# The Kowalski–Noyes factorisation of the T-matrix

## Setting and conventions

An electron of isotropic effective mass $m^*$ scatters from a screened donor in a medium of relative permittivity $\varepsilon$. Measure lengths in $a^*=4\pi\varepsilon\varepsilon_0\hbar^2/(m^*e^2)$ and energies in $\mathrm{Ry}^*=\hbar^2/(2m^*a^{*2})$. In partial wave $l$, acting on $r$ times the radial wavefunction, the model Hamiltonian is

$$H=H_0+U,\qquad H_0=-\frac{d^2}{dr^2}+\frac{l(l+1)}{r^2},\qquad U(r)=-\frac{2e^{-\mu r}}{r},$$

where $1/\mu$ is the screening length. Fix $l$ and the energy $E_k=k^2$ with $k>0$, and drop both labels.

The free waves are $s_p(r)=r\,j_l(pr)$. With the shorthand $\int_q\equiv\frac{2}{\pi}\int_0^\infty q^2\,dq$, their completeness relation is $\int_q s_q(r)s_q(r')=\delta(r-r')$. The potential has the real, symmetric matrix elements

$$V(p,q)=\int_0^\infty s_p\,U\,s_q\,dr .$$

Write $V_{kk}=V(k,k)$. For the donor $V_{kk}<0$, because $U$ is negative and $s_k^2$ is non-negative.

The T-matrix solves the Lippmann–Schwinger equation

$$t(p,p')=V(p,p')+\int_q V(p,q)\,G_0(q)\,t(q,p'),\qquad G_0(q)=\frac{1}{k^2-q^2+i0}.\tag{1}$$

We take (1) to have a unique solution. Kernels and solutions are taken to be continuously differentiable in the momenta and to fall fast enough for the integrals to converge. With $g(q)=1/(k^2-q^2)$ and $\mathrm P$ for the principal value, the Sokhotski–Plemelj formula gives

$$\int_q G_0(q)\,x(q)=\mathrm P\!\int_q g(q)\,x(q)-ik\,x(k).\tag{2}$$

The element $\tau=t(k,k)$ is called on shell, $t(p,k)$ half shell, and $t(p,p')$ with both momenta free off shell.

## The result

Suppose that $V_{kk}\neq0$ and $\tau\neq0$, and define

$$f(p)=\frac{V(p,k)}{V_{kk}},\qquad W(p,q)=V(p,q)-\frac{V(p,k)V(k,q)}{V_{kk}}.$$

Abbreviate the half-shell factor $F(p,k)$ to $F(p)$. The Kowalski–Noyes factorisation is

$$t(p,k)=F(p)\,\tau,\qquad t(p,p')=F(p)\,\tau\,F(p')+R(p,p').\tag{3}$$

Here $F$ and $R$ are real, $F(k)=1$, and $R(p,k)=R(k,p')=0$. They obey the nonsingular equations

$$F(p)=f(p)+\int_q W(p,q)\,g(q)\,F(q),\tag{4}$$

$$R(p,p')=W(p,p')+\int_q W(p,q)\,g(q)\,R(q,p').\tag{5}$$

At each prompt below, write down your answer before reading on.

## Route 1: subtraction in momentum space

### Step 1. Remove the pole

The factor $i$ in (2) comes from the pole at $q=k$. A kernel that vanishes there does not produce it.

> **Predict.** Which multiple of the $p=k$ row of (1) must be subtracted from row $p$ to make the kernel vanish at $q=k$?

The multiple is $f(p)$, since $V(p,k)-f(p)V_{kk}=0$. The subtraction turns $V$ into $W$ in both the source and the kernel, and the definition of $W$ gives

$$W(p,k)=W(k,q)=0 .$$

By l'Hôpital's rule,

$$\lim_{q\to k}\frac{q^2\,W(p,q)}{k^2-q^2}=-\frac k2\,\frac{\partial W(p,q)}{\partial q}\bigg|_{q=k},$$

which is finite. The term $-ik\,x(k)$ of (2) is therefore zero, and the principal value becomes an ordinary integral. What remains of (1) is

$$t(p,p')=f(p)\,t(k,p')+W(p,p')+\int_q W(p,q)\,g(q)\,t(q,p').\tag{6}$$

### Step 2. Use linearity

Write $Wg$ for the integral operator in (6), and take $1-Wg$ to be invertible. Equations (4) and (5) then have unique solutions, which on this route define $F$ and $R$. Their kernels and sources are real, so the complex conjugate of a solution is again a solution. Uniqueness makes $F$ and $R$ real.

> **Predict.** Hold $p'$ fixed and regard $t(k,p')$ as a number. What is the solution of (6)?

The source is $f$ times that number, plus $W(\cdot,p')$. Superposition gives

$$t(p,p')=F(p)\,t(k,p')+R(p,p').\tag{7}$$

Set $p=k$ in (4) and (5). Because $W(k,q)=0$, you find $F(k)=f(k)=1$ and $R(k,p')=0$. Next set $p'=k$ in (5). The source vanishes, so uniqueness gives $R(p,k)=0$. Equation (7) at $p'=k$ is now the half-shell statement $t(p,k)=F(p)\tau$.

### Step 3. Factor the second momentum

> **Predict.** Equation (7) contains $t(k,p')$, but Step 2 supplied $t(p',k)$. Which property of $V$ connects them?

Its symmetry does. In operator form (1) reads $t=V+VG_0t$, and its transpose is $t^{T}=V+t^{T}G_0V$. Evaluate $t^TG_0VG_0t$ once with each equation:

$$(t^T-V)\,G_0\,t=t^T G_0\,(t-V).$$

Hence $VG_0t=t^TG_0V$, which says $t-V=t^T-V$. So $t(k,p')=t(p',k)=F(p')\tau$, and (7) becomes the off-shell statement in (3).

### Step 4. Find the on-shell element

Put $p=p'=k$ in (1), insert $t(q,k)=F(q)\tau$, and apply (2):

$$\tau=V_{kk}+(J-ikV_{kk})\,\tau,\qquad J=\mathrm P\!\int_q V(k,q)\,g(q)\,F(q).$$

Solving for $\tau$ gives

$$\tau=\frac{V_{kk}}{1-J+ikV_{kk}}.\tag{8}$$

The number $J$ is real, so $\operatorname{Im}(1/\tau)=k$. We can therefore write, with a real angle $\delta$ defined modulo $\pi$,

$$\tau=-\frac{e^{i\delta}\sin\delta}{k},\qquad k\cot\delta=\frac{J-1}{V_{kk}}.\tag{9}$$

The pole has been confined to the single quadrature $J$, carried out after $F$ is known.

## Route 2: the radial Green function

This route starts from the differential equation and uses no result of Route 1. It constructs $F$ and $R$ from wavefunctions and then shows that they satisfy (4) and (5).

### Step 1. Build the Green function

Let $\theta=kr-l\pi/2$. The equation $(k^2-H)u=0$ has a real solution $u$ that is regular at the origin. Normalise it, and choose a second real solution $w$, so that at large $r$

$$u\to\sin(\theta+\delta),\qquad w\to\cos(\theta+\delta).$$

On this route $\delta$ is defined as the phase shift. The Wronskian $uw'-u'w$ is constant and equals $-k$.

> **Predict.** Which combination of $u$ and $w$ is purely outgoing, and what does that imply for the imaginary part of the Green function?

The combination is $w+iu\to e^{i(\theta+\delta)}$. With $r_<$ and $r_>$ the smaller and larger of $r$ and $r'$, the kernel of $G=(k^2+i0-H)^{-1}$ is

$$G(r,r')=-\frac1k\,u(r_<)\,w(r_>)-\frac ik\,u(r)\,u(r').\tag{10}$$

It is regular at the origin and outgoing at infinity, and the Wronskian makes its slope jump by $1$ at $r=r'$. Its imaginary part is a product of one function of $r$ and the same function of $r'$. By the resolvent identity, the solution of (1) is

$$t(p,p')=\langle s_p|\,U+UGU\,|s_{p'}\rangle,\tag{11}$$

where the brackets denote integration over $r$.

### Step 2. Go on the half shell

At $p'=k$, equation (11) reads $t(p,k)=\langle s_p|U|\psi\rangle$ with $\psi=s_k+GUs_k$.

> **Predict.** How is the complex function $\psi$ related to the real function $u$?

The function $\psi$ is regular and satisfies $(k^2-H)\psi=-Us_k+Us_k=0$, so it is a multiple of $u$. Its incoming wave is that of $s_k\to k^{-1}\sin\theta$, which fixes $\psi=e^{i\delta}u/k$. Thus

$$t(p,k)=\frac{e^{i\delta}}{k}A(p),\qquad A(p)=\int_0^\infty s_p\,U\,u\,dr,\tag{12}$$

with $A$ real. The radial equations for $s_k$ and $u$ give $(s_ku'-s_k'u)'=s_kUu$. Integrating from zero to infinity yields $A(k)=-\sin\delta$, so $\tau=-e^{i\delta}\sin\delta/k$. The angle in (9) is therefore the phase shift.

For $\sin\delta\neq0$, define

$$F(p)=\frac{A(p)}{A(k)}=-\frac{A(p)}{\sin\delta}.\tag{13}$$

This function is real, equals $1$ at $p=k$, and satisfies $t(p,k)=F(p)\tau$.

### Step 3. Go off shell

From (13) and the value of $\tau$,

$$F(p)\,\tau\,F(p')=-\frac{\cot\delta+i}{k}\,A(p)\,A(p').$$

> **Predict.** Subtract this from (11). What happens to the imaginary part?

It cancels, because the second term of (10) contributes $-iA(p)A(p')/k$ to (11). The remainder $R=t-F\tau F$ is

$$R(p,p')=\langle s_p|\,U+UG_RU\,|s_{p'}\rangle,\qquad G_R(r,r')=\frac{u(r_<)\,y(r_>)}{k\sin\delta},\tag{14}$$

where $y=u\cos\delta-w\sin\delta\to\sin\theta$. Every factor in (14) is real, and $G_R$ is symmetric, so $R$ is real and symmetric. Step 2 gives $R(p,k)=t(p,k)-F(p)\tau=0$, and symmetry gives $R(k,p')=0$. This establishes (3).

### Step 4. Recover the integral equations

For $V_{kk}\neq0$, the kernel $W(p,q)$ is the matrix element between free waves of

$$\hat W=U-\frac{U|s_k\rangle\langle s_k|U}{V_{kk}},\qquad\text{with}\qquad\hat Ws_k=0 .$$

Let $\hat g$ be the principal-value inverse of $k^2-H_0$, represented in momentum space by $g(q)$.

> **Predict.** The equation $(k^2-H_0)u=Uu$ and regularity fix $u$ up to which term? What does $\hat W$ do to that term?

They give $u=\hat gUu+c\,s_k$ with some constant $c$, and $\hat W$ annihilates the last term. Hence $\hat Wu=\hat W\hat gUu$. The definition of $\hat W$ also gives $\hat Wu=Uu-Us_k\,A(k)/V_{kk}$. Equate the two expressions, project on $s_p$ and insert the completeness relation:

$$A(p)=f(p)\,A(k)+\int_q W(p,q)\,g(q)\,A(q).\tag{15}$$

The zero of $W$ at $q=k$ cancels the pole of $g$. Division by $A(k)$ gives (4).

For $R$, put $\eta=G_RUs_{p'}$ and $\chi=s_{p'}+\eta$, so that $R(p,p')=\langle s_p|U|\chi\rangle$. The function $\eta$ is regular and obeys $(k^2-H_0)\eta=U\chi$, so it equals $\hat gU\chi$ plus a multiple of $s_k$. Since $R(k,p')=0$, we have $U\chi=\hat W\chi$. Therefore

$$U\chi=\hat Ws_{p'}+\hat W\hat g\,U\chi,$$

and projection on $s_p$ gives (5).

## What each route assumes

**Route 1** uses a real, symmetric, differentiable kernel $V(p,q)$, the condition $V_{kk}\neq0$, and the invertibility of $1-Wg$. It makes no use of a radial differential equation, so it also covers nonlocal potentials that meet these premises. The condition $\tau\neq0$ comes out as a consequence, through (8).

**Route 2** uses a real, local potential for which the regular solution and the asymptotic forms exist. The donor potential qualifies, since it behaves as $1/r$ at the origin and decays exponentially. The factorisation (3) then needs $\sin\delta\neq0$. The condition $V_{kk}\neq0$ first enters in Step 4, and no inverse of $1-Wg$ is taken.

> **Predict.** If $\sin\delta=0$ at some energy, which premise of Route 1 is violated there?

Invertibility is violated. With $A(k)=0$, equation (15) becomes $A=WgA$. The function $A$ is not identically zero, because it is the transform of $Uu$ in a complete set. By (12), $t(p,k)$ is then nonzero for some $p$ while $\tau=0$, so no finite $F$ can satisfy (3).

Conversely, let a nonzero $x$ satisfy $x=Wgx$. Then $x(k)=0$, and writing out $W$ gives

$$x=VG_0x+b\,V(\cdot,k),\qquad b=-\frac{(VG_0x)(k)}{V_{kk}}.$$

Uniqueness for (1) implies $x=b\,t(\cdot,k)$ with $b\neq0$, and $x(k)=0$ forces $\tau=0$. For the donor, the homogeneous form of (4) thus has a nonzero solution if and only if $\sin\delta=0$.

## Both routes for a model donor

Take the assumed parameters $m^*/m_e$ = 0.25, $\varepsilon$ = 12 and $\mu$ = 1. They give $\mathrm{Ry}^*$ = 23.6 meV and a screening length of 2.54 nm. Choose $l=0$ and $k$ = 0.8, which is an energy of 15.1 meV.

Here $s_p=\sin(pr)/p$. Use $2\sin pr\sin qr=\cos(p-q)r-\cos(p+q)r$ together with

$$\int_0^\infty e^{-\mu r}\,\frac{\cos ar-\cos br}{r}\,dr=\frac12\ln\frac{\mu^2+b^2}{\mu^2+a^2}$$

to obtain

$$V(p,q)=-\frac{1}{2pq}\ln\frac{\mu^2+(p+q)^2}{\mu^2+(p-q)^2}.$$

In units of $\mathrm{Ry}^*a^{*3}$, which also apply to $t$ and $R$, this gives $V_{kk}$ = −0.992.

**By Route 1.** Substitute $q=k\tan\alpha$ and use the midpoint rule with $N$ = 32 nodes $\alpha_n=(n-\tfrac12)\pi/(2N)$:

$$\mathrm P\!\int_q g(q)\,x(q)\approx\sum_{n=1}^{N}\frac{k\tan^2\alpha_n}{N\cos2\alpha_n}\,x(k\tan\alpha_n).$$

For even $N$ the nodes pair up about the pole at $\alpha=\pi/4$, which produces the principal value in $J$. Equations (4) and (5) become real linear systems, and (9) gives $\delta$.

The pole of the original kernel $q^2V(p,q)\,g(q)$ at $q=k$ is absent from the subtracted kernel $q^2W(p,q)\,g(q)$, as the plot of their magnitudes shows for $p=2k$, $k$ = 0.8 and $\mu$ = 1. The subtracted kernel passes smoothly through the value 0.11 given by l'Hôpital's rule. This is why (4) and (5) contain only ordinary integrals, and only $J$ needs the principal value.

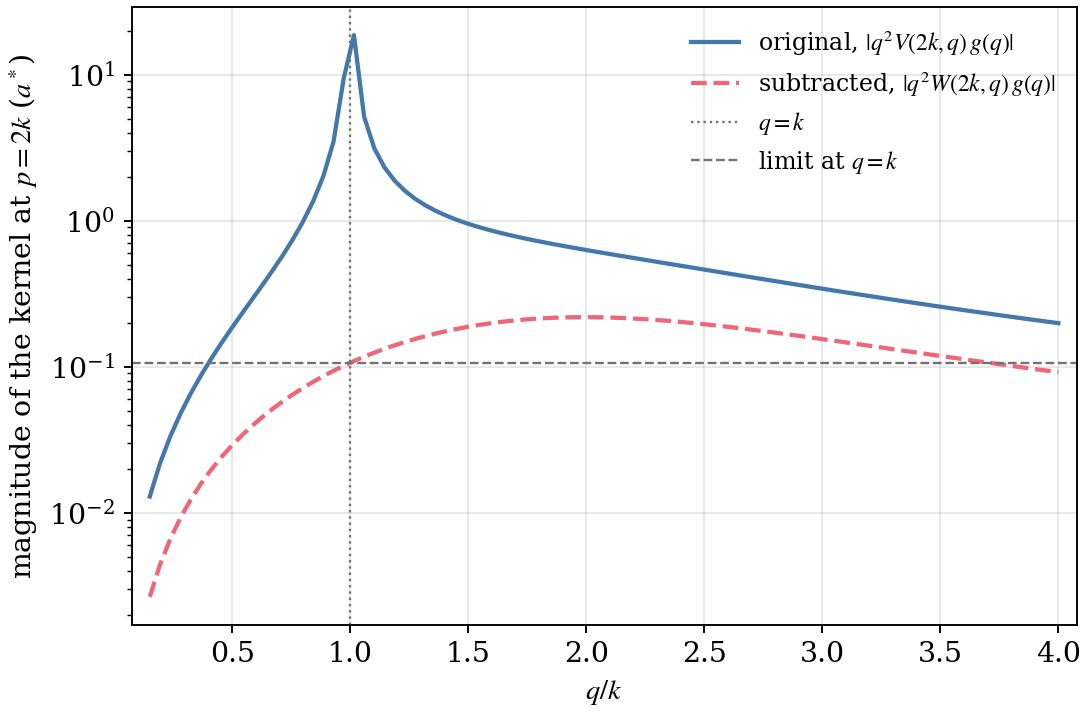

**By Route 2.** Solve the radial equation by polynomial collocation at 32 points out to $r$ = 12. The regular solution $\tilde u$ with unit slope at the origin obeys

$$\tilde u(r)=\frac{\sin kr}{k}+\frac1k\int_0^r\sin k(r-r')\,U(r')\,\tilde u(r')\,dr',$$

and its large-$r$ form gives

$$\tan\delta=-\frac{\int_0^\infty\sin(kr)\,U\tilde u\,dr}{1+\int_0^\infty\cos(kr)\,U\tilde u\,dr}.$$

The normalisation drops out of the ratio $A(p)/A(k)$ in (13). By (14), $\eta$ is the regular solution of $(k^2-H)\eta=Us_{p'}$ whose tail contains no $\cos kr$ term, and $R$ follows from it.

| Quantity | Route 1 | Route 2 |
|---|---|---|
| $\delta$ modulo $\pi$ (rad) | 1.20 | 1.20 |
| $F(k/2)$ | 1.02 | 1.02 |
| $F(2k)$ | 0.773 | 0.773 |
| $R(k/2,2k)$ | 0.112 | 0.112 |
| $R(2k,2k)$ | −0.218 | −0.217 |

The two columns agree to better than one percent. Inserting the first into (3) gives the model's $t(k/2,2k)$, with real part −0.220 and imaginary part −0.860.

> **Predict.** Which of these two numbers changes if you drop $R$?

The real part changes, by the amount $-R(k/2,2k)$. The imaginary part stays the same because $R$ is real. Equation (9) gives $\operatorname{Im}\tau=-k|\tau|^2$, and so

$$\operatorname{Im}t(p,p')=-k\,|\tau|^2F(p)F(p')=-k\,t(p,k)\,t(p',k)^* .$$

This is the off-shell unitarity relation. The separable term $F(p)\,\tau\,F(p')$ satisfies it by itself and reproduces all on-shell and half-shell elements of $t$.